\section*{Solution: Castigliano's theorems, the Crotti--Engesser theorem and a folded flexure}

\subsection*{Premises and conventions}

An elastic structure is loaded quasi-statically at fixed temperature. Its configuration is described by independent generalised displacements \(q=(q_1,\dots,q_n)\). The generalised force \(Q_i\) is conjugate to \(q_i\): in a small change of configuration the loads do the work \(\sum_i Q_i\,dq_i\). Fixed supports do no work. There is no dissipation, so this work is stored in a single-valued strain energy \(U(q)\).

The displacements lie in an open convex set \(D\). There \(U\) is twice continuously differentiable, and its Hessian
\begin{equation}
K_{ij}(q)=\frac{\partial^2U}{\partial q_i\,\partial q_j}
\end{equation}
is positive definite.

\subsection*{(a) Castigliano's first theorem}

Energy conservation between neighbouring equilibrium states gives
\begin{equation}
\sum_i Q_i\,dq_i=dU=\sum_i\frac{\partial U}{\partial q_i}\,dq_i .
\end{equation}
The \(dq_i\) are independent, so their coefficients agree:
\begin{equation}
\boxed{\,Q_i=\frac{\partial U}{\partial q_i}\,}
\label{eq:first}
\end{equation}
Linearity has not been used.

\subsection*{(b) The Crotti--Engesser theorem}

First, the forces determine the displacements. For two different states \(a\) and \(b\) in \(D\), integration along the segment joining them gives
\begin{equation}
\sum_i(a_i-b_i)\,[Q_i(a)-Q_i(b)]
=\int_0^1\sum_{ij}(a_i-b_i)K_{ij}(a_j-b_j)\,d\lambda>0,
\label{eq:monotone}
\end{equation}
with \(K_{ij}\) taken at \(b+\lambda(a-b)\). Different states therefore have different forces. The inverse \(q(Q)\) exists on the set of attained forces and, by the inverse function theorem, is continuously differentiable.

Define the complementary energy as
\begin{equation}
U^*(Q)=\sum_i Q_i\,q_i(Q)-U(q(Q)).
\label{eq:legendre}
\end{equation}
Differentiation with the product and chain rules gives
\begin{equation}
\frac{\partial U^*}{\partial Q_j}
=q_j+\sum_i\left(Q_i-\frac{\partial U}{\partial q_i}\right)
\frac{\partial q_i}{\partial Q_j}.
\end{equation}
Each bracket vanishes by \eqref{eq:first}. Hence
\begin{equation}
\boxed{\,q_j=\frac{\partial U^*}{\partial Q_j}\,}
\label{eq:engesser}
\end{equation}

As a check, take one coordinate with \(U=\tfrac12k_1q^2+\tfrac14k_3q^4\) and \(k_1,k_3>0\). Then \(Q=k_1q+k_3q^3\), and \eqref{eq:legendre} gives \(U^*=\tfrac12k_1q^2+\tfrac34k_3q^4\). Consequently
\begin{equation}
\frac{dU^*}{dQ}=\frac{k_1q+3k_3q^3}{k_1+3k_3q^2}=q,
\qquad
\frac{dU}{dQ}=\frac{k_1q+k_3q^3}{k_1+3k_3q^2}.
\end{equation}
For \(q\neq0\) the second derivative differs from \(q\), so \(U\) cannot replace \(U^*\) here.

\subsection*{(c) When the two energies coincide}

Let \(D\) contain \(q=0\), and fix the additive constant by \(U(0)=0\). Suppose \(U^*=U\) at every state in \(D\). Then \eqref{eq:legendre} and \eqref{eq:first} give
\begin{equation}
2U=\sum_i q_i\frac{\partial U}{\partial q_i}.
\end{equation}
Along a ray \(\lambda q\), with \(0<\lambda\le1\), this implies
\begin{equation}
\frac{d}{d\lambda}\frac{U(\lambda q)}{\lambda^2}
=\frac{1}{\lambda^3}\left[\sum_i\lambda q_i
\frac{\partial U}{\partial q_i}(\lambda q)-2U(\lambda q)\right]=0 .
\end{equation}
Thus \(U(\lambda q)/\lambda^2\) equals \(U(q)\) for all these \(\lambda\). Its Taylor expansion at small \(\lambda\) is
\begin{equation}
\frac{U(\lambda q)}{\lambda^2}
=\frac1\lambda\sum_iQ_i(0)q_i+\frac12\sum_{ij}K_{ij}(0)q_iq_j+o(1).
\end{equation}
A constant ratio requires the first term to vanish for every \(q\), so \(Q_i(0)=0\). The limit \(\lambda\to0\) then gives
\begin{equation}
U=\frac12\sum_{ij}K_{ij}(0)q_iq_j,\qquad
Q_i=\sum_jK_{ij}(0)q_j .
\end{equation}
Conversely, this linear law gives \(\sum_iQ_iq_i=2U\), hence \(U^*=U\). Under the stated premises the energies coincide throughout \(D\) if and only if the response is linear with zero force at zero displacement. In that case \eqref{eq:engesser} becomes Castigliano's second theorem, \(q_i=\partial U/\partial Q_i\), with \(U\) expressed through the forces.

\subsection*{(d) Redundant reactions}

Remove the redundant supports and treat their reactions \(R_\alpha\) as additional loads, with conjugate displacements \(r_\alpha\). Let the released structure satisfy the premises above. Its complementary energy is \(U^*(Q,R)\), and \eqref{eq:engesser} gives \(r_\alpha=\partial U^*/\partial R_\alpha\). A rigid support without settlement imposes \(r_\alpha=0\). Therefore
\begin{equation}
\boxed{\,\frac{\partial U^*}{\partial R_\alpha}=0\,}
\label{eq:redundant}
\end{equation}
Here \(Q\) is held fixed.

At given \(Q\) there is at most one such state. For two of them the left side of \eqref{eq:monotone} would vanish, because the loads \(Q\) agree and all \(r_\alpha\) are zero. The Hessian of \(U^*\) is \(K^{-1}\), which is positive definite, so the stationary point is a strict local minimum in \(R\).

By the implicit function theorem the solution \(R(Q)\) is differentiable. With \(W(Q)=U^*(Q,R(Q))\),
\begin{equation}
\frac{\partial W}{\partial Q_i}
=\frac{\partial U^*}{\partial Q_i}
+\sum_\alpha\frac{\partial U^*}{\partial R_\alpha}
\frac{\partial R_\alpha}{\partial Q_i}=q_i .
\label{eq:reduced}
\end{equation}
The redundants may thus be eliminated before or after differentiation.

\subsection*{(e) Folded polysilicon flexure}

\paragraph{Model.}
An accelerometer mass hangs on four identical folded legs that share the inertial force equally. In each leg an outer beam runs from the anchor to a rigid, massless truss, and an inner beam runs back from the truss to the mass. Truss and mass translate without rotation. The beams are axially inextensible, and the effect of axial force on their bending is neglected. Slopes are small, shear deformation is omitted, and equilibrium is written on the undeformed geometry.

Both beams have length \(L\) and bending stiffness \(B\). For each, \(s\) runs from the root (\(s=0\)) to the driven end (\(s=L\)), and \(u(s)\) is the deflection relative to the root along the force \(F\) on the leg. The curvature is \(\kappa=u''\). A released, unloaded beam is assumed to have a uniform curvature \(\kappa_0>0\). Its energy per length and bending moment are
\begin{equation}
\mathcal U=\tfrac12B(\kappa-\kappa_0)^2,\qquad
M=\frac{d\,\mathcal U}{d\kappa}=B(\kappa-\kappa_0).
\end{equation}

\paragraph{Complementary energy.}
Release the rotation of the driven end, and let \(R\) be the couple conjugate to its slope \(\theta=u'(L)\). Since \(u(0)=u'(0)=0\), integration gives
\begin{equation}
q=u(L)=\int_0^L(L-s)\kappa\,ds,\qquad \theta=\int_0^L\kappa\,ds .
\end{equation}
Virtual work requires \(F\,\delta q+R\,\delta\theta=\int_0^L M\,\delta\kappa\,ds\) for every \(\delta\kappa(s)\), so
\begin{equation}
M(s)=F(L-s)+R .
\end{equation}
The definition \eqref{eq:legendre}, applied to \(q\) and \(\theta\), now yields
\begin{equation}
U^*=\int_0^L(M\kappa-\mathcal U)\,ds
=\int_0^L\left(\frac{M^2}{2B}+\kappa_0M\right)ds .
\end{equation}
Its Hessian in \((F,R)\) has positive diagonal elements \(L^3/(3B)\) and \(L/B\), and determinant \(L^4/(12B^2)>0\). It is positive definite, and so is its inverse, as the premises require.

\paragraph{Redundant couple and deflection.}
The driven end does not rotate. Condition \eqref{eq:redundant} reads
\begin{equation}
0=\frac{\partial U^*}{\partial R}
=\int_0^L\left(\frac MB+\kappa_0\right)ds
=\frac{FL^2}{2B}+\frac{RL}{B}+\kappa_0L,
\end{equation}
and therefore
\begin{equation}
R=-\frac{FL}{2}-B\kappa_0,\qquad
M(s)=F\left(\frac L2-s\right)-B\kappa_0 .
\end{equation}
The deflection of one beam follows from \eqref{eq:engesser}:
\begin{equation}
q=\frac{\partial U^*}{\partial F}
=\int_0^L\frac FB\left(\frac L2-s\right)(L-s)\,ds
=\frac{FL^3}{12B}.
\end{equation}
Equilibrium of the truss transmits the same \(F\) through both beams, so the mass moves by
\begin{equation}
\Delta=2q=\frac{FL^3}{6B}.
\end{equation}

The first theorem confirms this. Integrating \(u''=F(L/2-s)/B\) gives \(u=q(3s^2/L^2-2s^3/L^3)\), whose strain energy is
\begin{equation}
U=\int_0^L\frac B2(u''-\kappa_0)^2ds
=\frac{6Bq^2}{L^3}+\frac{B\kappa_0^2L}{2}.
\end{equation}
At fixed \(\theta=0\), \(\partial U/\partial q=12Bq/L^3=F\), as required.

\paragraph{Why \(U\) fails for the redundant.}
In terms of the forces, \(U=\int_0^L M^2/(2B)\,ds\). Setting \(\partial U/\partial R=0\) would give \(R=-FL/2\), and the driven end would rotate by
\begin{equation}
\theta=\int_0^L\left[\frac FB\left(\frac L2-s\right)+\kappa_0\right]ds
=\kappa_0L ,
\end{equation}
which violates the support condition. The released beam has constant stiffness, but at \(q=\theta=0\) the couple is \(R=-B\kappa_0\neq0\), so the condition of part (c) is not met.

\paragraph{Numerical illustration.}
The model parameters are assumed: Young's modulus \(E=160\)~GPa, film thickness \(t=3\)~\(\mu\)m, in-plane beam width \(b=2\)~\(\mu\)m, length \(L=200\)~\(\mu\)m, \(\kappa_0=5\)~m\(^{-1}\), and mass \(m=2.0\)~\(\mu\)g. The acceleration is \(a=50\)~m\,s\(^{-2}\). For in-plane bending of a rectangular section,
\begin{equation}
B=\frac{Etb^3}{12}=0.320\ \mathrm{pN\,m^2},\qquad
F=\frac{ma}{4}=25.0\ \mathrm{nN}.
\end{equation}
The displacement of the mass is
\begin{equation}
\Delta=\frac{FL^3}{6B}=104\ \mathrm{nm}.
\end{equation}
The largest beam slope, \(3q/(2L)\) at midspan, is 0.391 mrad, in keeping with the small-slope premise. The end moments of each beam are
\begin{equation}
M(0)=\frac{FL}{2}-B\kappa_0=0.900\ \mathrm{pN\,m},\qquad
M(L)=-\frac{FL}{2}-B\kappa_0=-4.10\ \mathrm{pN\,m}.
\end{equation}
Minimising \(U\) instead of \(U^*\) would assign both ends the magnitude \(FL/2=2.50\)~pN\,m and leave a forbidden end rotation of 1.00 mrad. For these values the curvature \(\kappa_0\) leaves the displacement \(\Delta\) unchanged but raises the moment magnitude at the driven end and lowers it at the root.

The plot below shows \(U^*\) and \(U\) of one beam against the couple \(R\), at fixed \(F=25.0\)~nN and \(\kappa_0=5\)~m\(^{-1}\), with \(B\) and \(L\) as above. The minimum of \(U^*\) lies at \(R=-4.10\)~pN\,m, where the driven end does not rotate, whereas that of \(U\) lies at \(R=-2.50\)~pN\,m and violates the support condition.

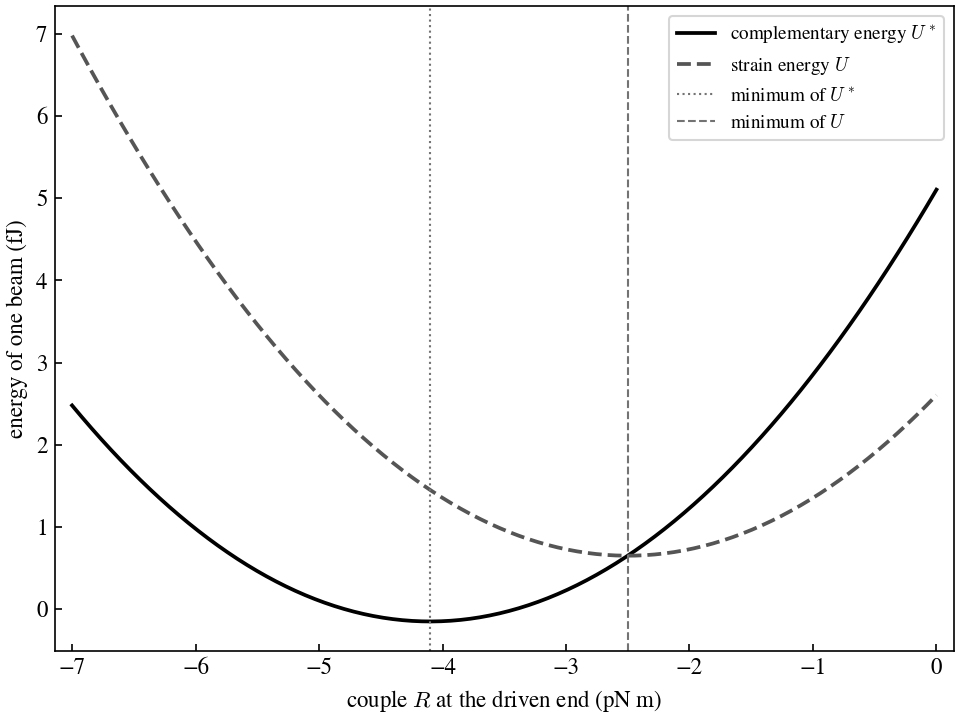

